## Premises and conventions

A solid fills the half-space $z\ge 0$, with $z$ measured into the solid from its free surface. The coordinate $x$ runs along the grating, nothing depends on $y$, and the displacement along $y$ is zero (plane strain). The grating has period $\Lambda$ and wavenumber $q=2\pi/\Lambda$. The derivation rests on these premises:

1. The solid is uniform and isotropic, with constant thermal diffusivity $D$, heat capacity per volume $C$, linear expansion coefficient $\alpha$, Lamé constants $\lambda$ and $\mu$, and Poisson ratio $\nu=\lambda/[2(\lambda+\mu)]$.
2. At $t=0$ a pulse of zero duration deposits heat in the plane $z=0$. The absorbed energy per area is $J_0+J\cos qx$, with $J_0\ge J>0$. No heat crosses the surface afterwards.
3. Strains are small and the elastic response is linear. Deformation does not feed back on the heat equation.
4. Elasticity is quasistatic: the inertial term is dropped, so stresses balance at each instant. The displacement below is this equilibrium displacement, and $0^+$ denotes its limit as $t$ falls to zero.

The heat and elastic equations are linear, so the response to $J_0$ adds to the response to $J\cos qx$. The former is independent of $x$ along the surface and contributes nothing to the component at wavenumber $q$. From here on, $T$ is the temperature rise due to $J\cos qx$ alone.

The displacement has components $u_x$ and $u_z$. Because $z$ points inwards, an outward bulge has negative $u_z$. The amplitude $u(t)$ of the surface grating is therefore defined by

$$u_z(x,0,t)=-u(t)\cos qx .$$

## The temperature field

The operator $\partial_x^2$ turns $\cos qx$ into $-q^2\cos qx$, so the heat equation is met by $T=\theta(z,t)\cos qx$ with

$$\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial z^2}-q^2\theta\right),\qquad \left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0 .$$

Set $\theta=e^{-Dq^2t}g(z,t)$. The time derivative of the exponential cancels the term $-Dq^2\theta$, which leaves the one-dimensional equation $\partial_t g=D\,\partial_z^2 g$.

The insulated surface is handled by extending $g$ evenly to $z<0$. An even smooth function has zero slope at $z=0$, so the boundary condition holds. The half-space must receive $J/C$, the integral of $g$ over $z>0$, and the full line therefore receives $2J/C$. The point-source solution on the line gives

$$g=\frac{2J}{C}\,\frac{e^{-z^2/4Dt}}{\sqrt{4\pi Dt}},$$

and hence

$$\theta(z,t)=\frac{J}{C}\,\frac{1}{\sqrt{\pi Dt}}\,\exp\left(-\frac{z^2}{4Dt}-Dq^2t\right). \tag{1}$$

At the surface,

$$\theta_s(t)\equiv\theta(0,t)=\frac{J}{C}\,\frac{e^{-Dq^2t}}{\sqrt{\pi Dt}} . \tag{2}$$

## A reciprocity relation

With $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, indices $i,j$ running over $x$ and $z$, and repeated indices summed, the thermoelastic stress is

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\delta_{ij}+2\mu\,\varepsilon_{ij}-\gamma T\delta_{ij},\qquad \gamma=(3\lambda+2\mu)\alpha . \tag{3}$$

The factor $3\lambda+2\mu$ is three times the bulk modulus. It follows from the requirement that a free body strained by $\alpha T$ along all three axes carries no stress. Equilibrium requires $\partial_j\sigma_{ij}=0$, and the free surface requires $\sigma_{zz}=\sigma_{xz}=0$ at $z=0$. The displacement tends to zero and the stress stays bounded as $z\to\infty$.

The thermal force $-\gamma\nabla T$ has an $x$ component proportional to $\sin qx$ and a $z$ component proportional to $\cos qx$. The equations are therefore closed by the form $u_x=U(z,t)\sin qx$, $u_z=W(z,t)\cos qx$, and $u(t)=-W(0,t)$.

The surface values of $U$ and $W$ can be found without solving for the field at depth. Take a second, isothermal state of the same half-space, with displacement $v_i$, strain $e_{ij}$ and stress $s_{ij}=\lambda e_{kk}\delta_{ij}+2\mu e_{ij}$. It satisfies $\partial_js_{ij}=0$, has period $\Lambda$ in $x$, and decays exponentially with depth, but it has tractions on its surface. Integrate over one period, $0<x<\Lambda$, and all depths.

**First integral.** The symmetry of $\sigma_{ij}$ and its zero divergence give $\sigma_{ij}e_{ij}=\partial_j(\sigma_{ij}v_i)$. By the divergence theorem the integral of this quantity is a boundary term. The two side faces cancel, since the fields there are equal and the normals opposite. The deep face contributes zero because $v_i$ decays. The face $z=0$ contributes zero because it is free of traction. Thus

$$\int\!\!\int\sigma_{ij}e_{ij}\,dx\,dz=0 .$$

**Second integral.** In the same way $s_{ij}\varepsilon_{ij}=\partial_j(s_{ij}u_i)$. The outward normal at $z=0$ points along $-z$, so

$$\int\!\!\int s_{ij}\varepsilon_{ij}\,dx\,dz=-\int_0^\Lambda\left(s_{zz}u_z+s_{xz}u_x\right)_{z=0}dx .$$

**Connection.** Contracting (3) with $e_{ij}$ gives

$$\sigma_{ij}e_{ij}=\lambda\varepsilon_{kk}e_{ll}+2\mu\varepsilon_{ij}e_{ij}-\gamma Te_{kk}=s_{ij}\varepsilon_{ij}-\gamma Te_{kk}.$$

The integral of the left side is zero. The two integrals therefore combine into

$$-\int_0^\Lambda\left(s_{zz}u_z+s_{xz}u_x\right)_{z=0}dx=\gamma\int_0^\infty\!\!\int_0^\Lambda T\,e_{kk}\,dx\,dz . \tag{4}$$

The thermal surface displacement is now expressed through the dilatation $e_{kk}$ of a loaded, isothermal half-space.

## Two isothermal loads

**Normal load.** Consider

$$v_x=\frac{P}{2\mu q}(1-2\nu-qz)e^{-qz}\sin qx,\qquad v_z=-\frac{P}{2\mu q}(2-2\nu+qz)e^{-qz}\cos qx .$$

Differentiation gives

$$e_{xx}=\frac{P}{2\mu}(1-2\nu-qz)e^{-qz}\cos qx,\qquad e_{zz}=\frac{P}{2\mu}(1-2\nu+qz)e^{-qz}\cos qx ,$$

and the terms in $qz$ cancel in the sum:

$$e_{kk}=\frac{P(1-2\nu)}{\mu}\,e^{-qz}\cos qx . \tag{5}$$

With $\lambda=2\mu\nu/(1-2\nu)$, the stresses are

$$s_{xx}=P(1-qz)e^{-qz}\cos qx,\quad s_{zz}=P(1+qz)e^{-qz}\cos qx,\quad s_{xz}=Pqz\,e^{-qz}\sin qx .$$

They are in equilibrium. In the $x$ direction, $\partial_xs_{xx}=-Pq(1-qz)e^{-qz}\sin qx$ cancels $\partial_zs_{xz}=Pq(1-qz)e^{-qz}\sin qx$. In the $z$ direction, $\partial_xs_{xz}=Pq^2z\,e^{-qz}\cos qx$ cancels $\partial_zs_{zz}=-Pq^2z\,e^{-qz}\cos qx$. At the surface, $s_{zz}=P\cos qx$ and $s_{xz}=0$.

**Tangential load.** Consider

$$v_x=\frac{S}{2\mu q}(-2+2\nu+qz)e^{-qz}\sin qx,\qquad v_z=\frac{S}{2\mu q}(1-2\nu+qz)e^{-qz}\cos qx .$$

The same differentiation gives

$$e_{kk}=-\frac{S(1-2\nu)}{\mu}\,e^{-qz}\cos qx \tag{6}$$

and the stresses

$$s_{xx}=S(-2+qz)e^{-qz}\cos qx,\quad s_{zz}=-Sqz\,e^{-qz}\cos qx,\quad s_{xz}=S(1-qz)e^{-qz}\sin qx .$$

Here $\partial_xs_{xx}=Sq(2-qz)e^{-qz}\sin qx$ cancels $\partial_zs_{xz}$, and $\partial_xs_{xz}=Sq(1-qz)e^{-qz}\cos qx$ cancels $\partial_zs_{zz}$. At the surface, $s_{zz}=0$ and $s_{xz}=S\sin qx$.

## Surface displacement for a given temperature profile

Insert the normal load into (4). The integral of $\cos^2qx$ over a period is $\Lambda/2$, so the left side is $P\,u(t)\,\Lambda/2$. With (5), the right side is

$$\gamma\,\frac{P(1-2\nu)}{\mu}\,\frac{\Lambda}{2}\int_0^\infty\theta\,e^{-qz}dz .$$

The definition of $\nu$ gives $3\lambda+2\mu=2\mu(1+\nu)/(1-2\nu)$, hence $\gamma(1-2\nu)/\mu=2(1+\nu)\alpha$. The factors $P\Lambda/2$ cancel:

$$u(t)=2(1+\nu)\alpha\int_0^\infty\theta(z,t)\,e^{-qz}\,dz . \tag{7}$$

The tangential load makes the left side of (4) equal to $-S\,U(0,t)\,\Lambda/2$. By (6) the right side is also negative, and the same cancellation yields $U(0,t)=u(t)$. The complete surface displacement is thus

$$u_x(x,0,t)=u(t)\sin qx,\qquad u_z(x,0,t)=-u(t)\cos qx .$$

Both components share one time dependence. Heat at depth $z$ enters that amplitude with weight $e^{-qz}$, whereas $\theta_s$ samples the plane $z=0$.

## The error-function law

Substitute (1) into (7):

$$u(t)=2(1+\nu)\alpha\,\frac{J}{C}\,\frac{e^{-Dq^2t}}{\sqrt{\pi Dt}}\int_0^\infty\exp\left(-\frac{z^2}{4Dt}-qz\right)dz .$$

Complete the square in the exponent:

$$\frac{z^2}{4Dt}+qz=\left(\frac{z}{2\sqrt{Dt}}+q\sqrt{Dt}\right)^2-q^2Dt .$$

The last term produces a factor $e^{+q^2Dt}$, which cancels the prefactor $e^{-Dq^2t}$. With $s=z/(2\sqrt{Dt})+q\sqrt{Dt}$ and $dz=2\sqrt{Dt}\,ds$,

$$u(t)=2(1+\nu)\alpha\,\frac{J}{C}\,\frac{2}{\sqrt\pi}\int_{q\sqrt{Dt}}^\infty e^{-s^2}ds .$$

The last two factors are the complementary error function. Since $\operatorname{erfc}(0)=1$, the initial value is

$$u(0^+)=\frac{2(1+\nu)\alpha J}{C}, \tag{8}$$

and division gives the result

$$\boxed{\;\frac{u(t)}{u(0^+)}=\operatorname{erfc}\left(q\sqrt{Dt}\right)\;} \tag{9}$$

The elastic constants, the expansion coefficient, the heat capacity and the absorbed energy set the amplitude. They cancel from the normalised decay, which depends on $q$ and $D$.

## Relation to the surface temperature

Differentiating (9) and comparing with (2) gives

$$\frac{du}{dt}=-2(1+\nu)\alpha\,qD\,\theta_s(t) . \tag{10}$$

The surface temperature therefore fixes the rate at which the displacement falls. The same relation follows from the heat equation. Multiply it by $e^{-qz}$ and integrate twice by parts. The volume terms cancel because $\partial_z^2e^{-qz}=q^2e^{-qz}$, the slope term vanishes at the insulated surface, and the remaining boundary term is $-qD\theta_s$.

To compare the two decays, write $\xi=q\sqrt{Dt}$. From (2), (8) and (9),

$$\frac{u}{\theta_s}=\frac{2(1+\nu)\alpha}{q}\,\sqrt\pi\,\xi\,e^{\xi^2}\operatorname{erfc}\xi .$$

In the integral for $\operatorname{erfc}\xi$ set $s=\xi+w/\xi$, so that $s^2-\xi^2=2w+w^2/\xi^2$ and $ds=dw/\xi$. Then

$$\frac{u}{\theta_s}=\frac{4(1+\nu)\alpha}{q}\int_0^\infty e^{-2w-w^2/\xi^2}dw . \tag{11}$$

For each $w>0$ the integrand increases with $\xi$, so the ratio rises with time. It starts from zero and tends to $2(1+\nu)\alpha/q$, because the integral tends to $\tfrac12$. Between any two times the displacement thus falls by a smaller factor than the surface temperature. At late times the two become proportional. As $t\to0^+$ they separate completely: $\theta_s$ diverges as $t^{-1/2}$, while $u$ approaches the finite value (8).

The comparison of the two decays in (11) is plotted against $q^2Dt$, with $\theta_s$ multiplied by the late-time ratio $2(1+\nu)\alpha/q$ and both amplitudes divided by $u(0^+)$. In these units the curves contain no material parameter. At early times the displacement levels off while the surface temperature keeps rising towards $t=0$, and at late times the two curves draw together.

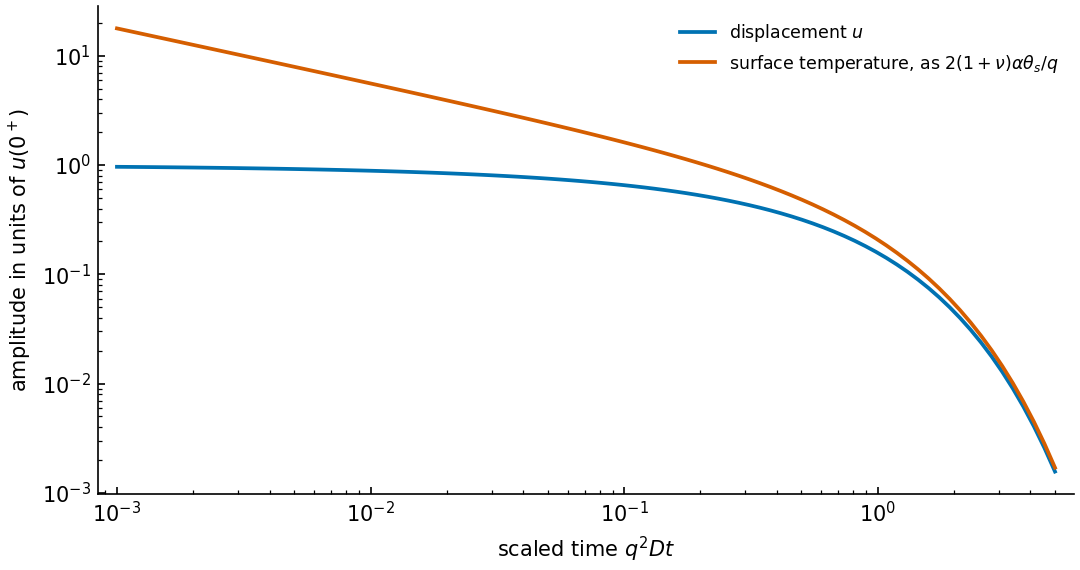

## Illustration: polycrystalline aluminium

Take a grating of period 8 µm on a polycrystalline aluminium half-space, with an absorbed-energy amplitude $J=$ 10 J/m². The grains are assumed to be randomly oriented and small compared with the period, so that the isotropic equations apply. The diffusivity is assumed to be $D=$ 1 cm²/s and the heat capacity per volume $C=$ 2.4 J/(cm³ K). The times and amplitudes below are therefore those of this model.

The compiled room-temperature elastic constants are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (Blaschke). The compiled linear expansion at 293 K is $\alpha=$ 23.1 ppm/K (Kaye and Laby Online, NPL). For a cubic crystal the expansion is the same along all directions, so the polycrystal takes the same $\alpha$.

The isotropic moduli are modelled by the Hill average, with bulk modulus $K=(C_{11}+2C_{12})/3$ and shear modulus $G=(G_V+G_R)/2$, where

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .$$

This gives $K=$ 75.9 GPa, $G=$ 26.1 GPa and $\nu=(K-2G/3)/[2(K+G/3)]=$ 0.345. Equation (8) then yields an initial displacement amplitude $u(0^+)=$ 0.259 nm.

The weighting depth is $1/q=$ 1.27 µm and the diffusion time is $1/(q^2D)=$ 16.2 ns. The displacement reaches half its initial value when $\operatorname{erfc}\xi_h=\tfrac12$, that is, at $\xi_h=$ 0.477. The half-decay time is

$$t_h=\frac{\xi_h^2}{q^2D},$$

which equals 3.69 ns. At this time the surface-temperature amplitude from (2) is 3.08 K.

The difference between the two decays appears between $t_h$ and $4t_h$:

| Quantity | Expression for the ratio | Value at $4t_h$ divided by value at $t_h$ |
|---|---|---|
| Surface displacement | $\operatorname{erfc}(2\xi_h)/\operatorname{erfc}(\xi_h)$ | 0.355 |
| Surface temperature | $\tfrac12e^{-3\xi_h^2}$ | 0.253 |

Suppose the displacement ratio $r_u$ in the first row were read as a surface-temperature ratio. Setting $r_u=\tfrac12e^{-3q^2D't_h}$ gives the apparent diffusivity

$$D'=-\frac{\ln(2r_u)}{3q^2t_h},$$

which equals 0.503 cm²/s, or 0.503 times the diffusivity put into the model. Equation (9), applied to the same displacement ratio, returns the original $D$.